# Two ions polarising each other, summed to all orders

**Student:** An ion of polarisability $\alpha$ in a field $E$ gains an energy proportional to $-\tfrac12\alpha E^2$. For two ions I add two such terms, each with the field of the other ion's charge. What is left to sum?

**Lecturer:** The induced dipoles also make fields, and these fields change the dipoles. Let us fix the premises first.

1. Two ions sit in vacuum on the $z$ axis, A with charge $q_A$ at $z=0$ and B with charge $q_B$ at $z=R$. Both charges are nonzero.
2. An isolated ion has no dipole. In a static field $E$ it acquires the point dipole $p=4\pi\varepsilon_0\,\alpha E$, parallel to the field. Here $\alpha>0$ is the polarisability volume.
3. The model contains no other multipoles, no overlap of the charge clouds, no charge transfer and no dispersion.

I write $K=1/(4\pi\varepsilon_0)$. Axial fields and dipoles count as positive when they point from A to B. The induction energy $U$ is the equilibrium energy of the pair, relative to the isolated ions, minus the charge–charge energy $Kq_Aq_B/R$.

**Student:** Then write the energy down before you solve anything. I don't trust factors of one half that appear at the end.

**Lecturer:** Making a dipole costs internal energy $C(p)$. In a fixed field the ion settles where $C(p)-pE$ is stationary, so $C'(p)=E$. Premise 2 says $E=Kp/\alpha$, and integration from $p=0$ gives

$$C(p)=\frac{Kp^2}{2\alpha}.$$

Next come the fields of the charges. At A, the charge $q_B$ produces $Kf_A$, and at B, the charge $q_A$ produces $Kf_B$, with

$$f_A=-\frac{q_B}{R^2},\qquad f_B=+\frac{q_A}{R^2}.$$

The signs follow from the direction convention: a positive $q_B$ pushes a positive test charge at A away from B.

**Student:** And the field of a dipole?

**Lecturer:** Represent an axial dipole $p$ by charges $\pm p/\delta$ a distance $\delta$ apart. On the side of its positive end the field is

$$K\frac{p}{\delta}\left[\frac{1}{(R-\delta/2)^2}-\frac{1}{(R+\delta/2)^2}\right]\;\longrightarrow\;\frac{2Kp}{R^3}\qquad(\delta\to0).$$

On the other side the negative charge is the nearer one, and it pulls a positive test charge towards itself. That is again the direction of $p$, so the field has the same sign and size. The energy of one axial dipole in the field of the other is therefore $-2Kp_Ap_B/R^3$.

**Student:** You have assumed that the dipoles lie along the axis.

**Lecturer:** I shall justify that below, from the transverse part of the energy. The axial part is

$$\frac{W}{K}=\frac{p_A^2}{2\alpha_A}+\frac{p_B^2}{2\alpha_B}-p_Af_A-p_Bf_B-\frac{2p_Ap_B}{R^3}.$$

## Solving for the dipoles

**Student:** The dipole–dipole term appears once. But A feels B's dipole and B feels A's. Shouldn't it appear twice?

**Lecturer:** It is one interaction energy of one pair. Minus its derivative with respect to $p_A$ is the field of B's dipole at A, and minus its derivative with respect to $p_B$ is the field of A's dipole at B. Setting both derivatives of $W$ to zero yields

$$p_A=\alpha_A\left(f_A+\frac{2p_B}{R^3}\right),\qquad p_B=\alpha_B\left(f_B+\frac{2p_A}{R^3}\right).$$

These are premise 2 with the full field at each ion, so a single term in $W$ has served both ions.

**Student:** Now it is circular. $p_A$ needs $p_B$, which needs $p_A$.

**Lecturer:** Follow the circle. Collect the dipoles in a column $\mathbf p$, and let $\mathbf p_0$ hold the dipoles made by the charges alone:

$$\mathbf p=\mathbf p_0+M\mathbf p,\qquad
\mathbf p_0=\begin{pmatrix}\alpha_Af_A\\ \alpha_Bf_B\end{pmatrix},\qquad
M=\begin{pmatrix}0&2\alpha_A/R^3\\2\alpha_B/R^3&0\end{pmatrix}.$$

Repeated substitution generates $\mathbf p_0+M\mathbf p_0+M^2\mathbf p_0+\dots$, where each factor $M$ is one more response to the other ion's dipole. Two responses bring the influence back to the ion where it started:

$$M^2=x^2\,\mathbf 1,\qquad x=\frac{2\sqrt{\alpha_A\alpha_B}}{R^3}.$$

The even powers of $M$ are thus $x^{2n}\mathbf 1$ and the odd ones $x^{2n}M$. For $x<1$ both geometric series converge, and

$$\mathbf p=(\mathbf 1+M)(1+x^2+x^4+\dots)\,\mathbf p_0=\frac{(\mathbf 1+M)\,\mathbf p_0}{1-x^2}.$$

**Student:** How do I know that the sum solves the original equations?

**Lecturer:** Multiply by $\mathbf 1-M$. Since $(\mathbf 1-M)(\mathbf 1+M)=\mathbf 1-M^2=(1-x^2)\mathbf 1$, you recover $(\mathbf 1-M)\mathbf p=\mathbf p_0$. In components,

$$p_A=\frac{-\dfrac{\alpha_Aq_B}{R^2}+\dfrac{2\alpha_A\alpha_Bq_A}{R^5}}{1-\dfrac{4\alpha_A\alpha_B}{R^6}},\qquad
p_B=\frac{\dfrac{\alpha_Bq_A}{R^2}-\dfrac{2\alpha_A\alpha_Bq_B}{R^5}}{1-\dfrac{4\alpha_A\alpha_B}{R^6}}.$$

## The energy

**Student:** For the energy I would now take $-p_AKf_A-p_BKf_B$ and add the dipole–dipole energy.

**Lecturer:** That omits the internal cost of making the dipoles. Let $Q$ be the part of $W/K$ that is quadratic in the dipoles, both the internal costs and the dipole–dipole term. Because $Q$ is homogeneous of degree two,

$$p_A\frac{\partial Q}{\partial p_A}+p_B\frac{\partial Q}{\partial p_B}=2Q.$$

At the stationary point the derivatives equal $f_A$ and $f_B$. Hence $2Q=p_Af_A+p_Bf_B$, and

$$U=K(Q-p_Af_A-p_Bf_B)=-\frac K2\,(p_Af_A+p_Bf_B).$$

The half comes from the quadratic energy. The fields in this formula are those of the charges, while the dipoles are the fully coupled ones.

**Student:** Put the dipoles in, then.

**Lecturer:** The two products are

$$p_Af_A=\frac{1}{1-x^2}\left(\frac{\alpha_Aq_B^2}{R^4}-\frac{2\alpha_A\alpha_Bq_Aq_B}{R^7}\right),$$

$$p_Bf_B=\frac{1}{1-x^2}\left(\frac{\alpha_Bq_A^2}{R^4}-\frac{2\alpha_A\alpha_Bq_Aq_B}{R^7}\right).$$

Adding them and multiplying by $-K/2$ gives the result:

$$\boxed{U=-K\,\frac{\dfrac{\alpha_Aq_B^2+\alpha_Bq_A^2}{2R^4}-\dfrac{2\alpha_A\alpha_Bq_Aq_B}{R^7}}{1-\dfrac{4\alpha_A\alpha_B}{R^6}}}$$

**Student:** Which part of this is my original guess?

**Lecturer:** Count orders by multiplying every interaction between the ions by $\lambda$. Then $f_A$, $f_B$ and the coupling $2/R^3$ each gain one factor $\lambda$. Expanding in $\lambda$ and setting $\lambda=1$ at the end gives

$$\frac UK=-\underbrace{\frac{\alpha_Aq_B^2+\alpha_Bq_A^2}{2R^4}}_{\lambda^2}
+\underbrace{\frac{2\alpha_A\alpha_Bq_Aq_B}{R^7}}_{\lambda^3}
-\underbrace{\frac{2\alpha_A\alpha_B(\alpha_Aq_B^2+\alpha_Bq_A^2)}{R^{10}}}_{\lambda^4}+\dots$$

Your guess is the second-order term. Order $n$ contains two charge fields and $n-2$ dipole couplings, so it varies as $R^{-4-3(n-2)}=R^{-(3n-2)}$.

**Student:** The third-order term is positive for like charges. How can extra freedom to polarise raise the energy?

**Lecturer:** The freedom to polarise is the same at every order; what you add is the interaction between the dipoles. Insert the dipoles $\mathbf p_0$ into that interaction:

$$-\frac{2K}{R^3}\left(-\frac{\alpha_Aq_B}{R^2}\right)\left(\frac{\alpha_Bq_A}{R^2}\right)=+\frac{2K\alpha_A\alpha_Bq_Aq_B}{R^7}.$$

This is the third-order term. Like charges induce dipoles in opposite directions, which repel each other. Opposite charges induce parallel dipoles along the axis, which attract each other. For a cation with $q_A=+e$ and an anion with $q_B=-e$ the result becomes

$$U=-Ke^2\,\frac{\dfrac{\alpha_++\alpha_-}{2R^4}+\dfrac{2\alpha_+\alpha_-}{R^7}}{1-\dfrac{4\alpha_+\alpha_-}{R^6}},$$

and its third-order part is the Rittner term $-2K\alpha_+\alpha_-e^2/R^7$.

## Minimum, and divergence

**Student:** You found a stationary point. It might be a saddle. And the denominator vanishes at $R^6=4\alpha_A\alpha_B$, so does the energy diverge there for any pair of ions?

**Lecturer:** One change of variables answers both questions. Set $p_A=\sqrt{\alpha_A}\,(s+t)$ and $p_B=\sqrt{\alpha_B}\,(s-t)$, and abbreviate $a=\sqrt{\alpha_B}\,q_A$ and $b=\sqrt{\alpha_A}\,q_B$. The cross terms cancel:

$$\frac WK=(1-x)s^2-\frac{a-b}{R^2}\,s+(1+x)t^2+\frac{a+b}{R^2}\,t.$$

For $x<1$ both squares have positive coefficients, so the stationary point is the minimum. Minimising $s$ and $t$ separately gives

$$U=-\frac{K}{4R^4}\left[\frac{(a-b)^2}{1-x}+\frac{(a+b)^2}{1+x}\right].$$

Over the common denominator $1-x^2$, the bracket has the numerator $2a^2+2b^2-4abx$. With $a^2=\alpha_Bq_A^2$, $b^2=\alpha_Aq_B^2$ and $abx=2\alpha_A\alpha_Bq_Aq_B/R^3$ this is the boxed formula again.

**Student:** So the divergence sits in the first fraction, and it needs $a\neq b$.

**Lecturer:** Yes. Opposite charges give $a$ and $b$ opposite signs, so $a-b\neq0$, and $U\to-\infty$ as $R$ falls to

$$R_c=(4\alpha_A\alpha_B)^{1/6}.$$

Like charges with $a=b$ are the exception. The first fraction is then absent for $x<1$, and $U=-Ka^2/[R^4(1+x)]$ stays finite as $R$ approaches $R_c$.

**Student:** Below $R_c$ the boxed formula gives finite numbers again. May I use them?

**Lecturer:** No. For $x>1$ the coefficient of $s^2$ is negative, so $W$ falls without bound as $|s|$ grows. The model then has no stable equilibrium, and the formula gives the energy of a saddle. This holds for $a=b$ as well.

**Student:** You still owe me the transverse dipoles.

**Lecturer:** The charges produce no transverse field on the line through the ions. A transverse dipole $p$ produces the field $-Kp/R^3$ at the other ion, again transverse, and an axial dipole produces an axial one. So the transverse components do not mix with the axial ones. For each transverse direction the energy is

$$\frac{W_\perp}{K}=\frac{p_A^2}{2\alpha_A}+\frac{p_B^2}{2\alpha_B}+\frac{p_Ap_B}{R^3}
=\left(1+\frac x2\right)s^2+\left(1-\frac x2\right)t^2,$$

where $p_A$ and $p_B$ now denote the components in that direction, and $s$ and $t$ are defined from them as before. For $x<1$ both coefficients are positive and no linear term is present. The minimum is at zero transverse dipole, which justifies the axial treatment.

## An ion pair at the NaCl monomer distance

**Student:** Give me one case with numbers.

**Lecturer:** Take a model of the NaCl monomer: charges $+e$ and $-e$ at the given distance of 2.36 Å. The polarisability volumes are assumed parameters, $\alpha_+$ = 0.2 Å³ for the cation and $\alpha_-$ = 3.0 Å³ for the anion.

First check the condition. The formula gives $x^2=4\alpha_+\alpha_-/R^6$ = 0.0139, and $R_c$ = 1.16 Å. The ions are farther apart than $R_c$, so the series converges and the stationary point is a minimum.

**Student:** And how much do the orders beyond Rittner's term contribute?

**Lecturer:** Call the sum of the second- and third-order terms $N$. Then $U=N/(1-x^2)$, which rearranges to $U-N=x^2U$. That is the sum of all orders from the fourth upwards. The contributions are:

| Contribution | Energy (eV) |
|---|---|
| Second order, $R^{-4}$ | -0.7427 |
| Third order, Rittner term | -0.0424 |
| All higher orders, $x^2U$ | -0.0111 |
| Total $U$ | -0.7962 |

**Student:** Can I check the total without using the boxed formula?

**Lecturer:** Use the dipoles. Their component formulas give $p_+$ = 0.05304 $e$ Å and $p_-$ = 0.5628 $e$ Å, both pointing from cation to anion. Both charge fields equal $Ke/R^2$ in that direction, so

$$U=-\frac{Ke}{2R^2}\,(p_++p_-),$$

which gives -0.7962 eV, the total in the table. For this model pair, the orders beyond the Rittner term lower the energy by 11.1 meV.

The step from $N$ to $U=N/(1-x^2)$, which adds all orders from the fourth upwards, is plotted here against the distance $R$ for charges $+e$ and $-e$, with $\alpha_+$ = 0.2 Å³ and $\alpha_-$ = 3.0 Å³ held fixed. Each energy is divided by the second-order term at the same distance. At the monomer distance the two curves nearly coincide, but as $R$ falls towards $R_c$ the full result climbs ever more steeply away from the sum through third order.

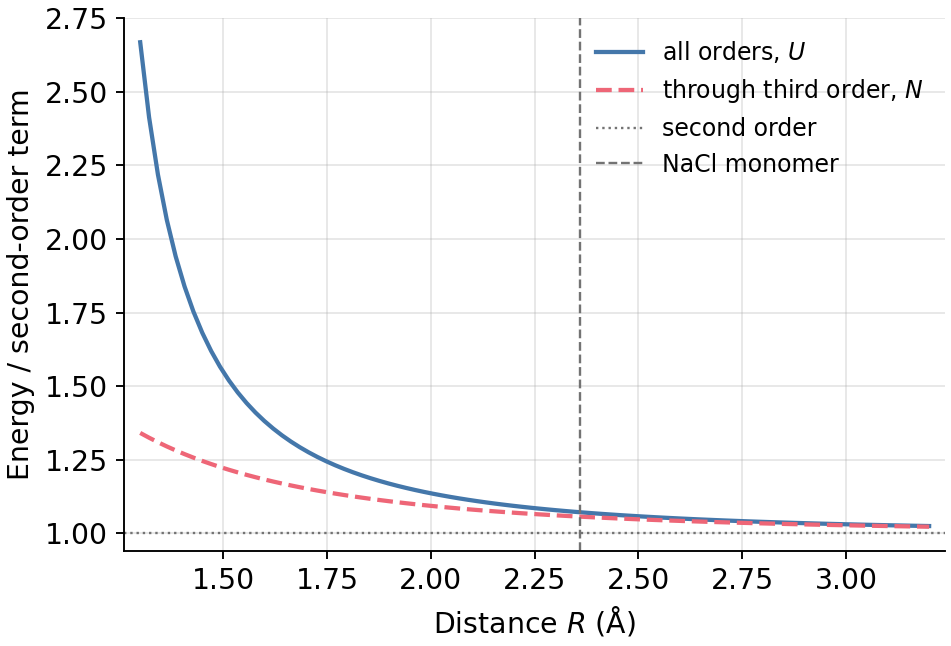

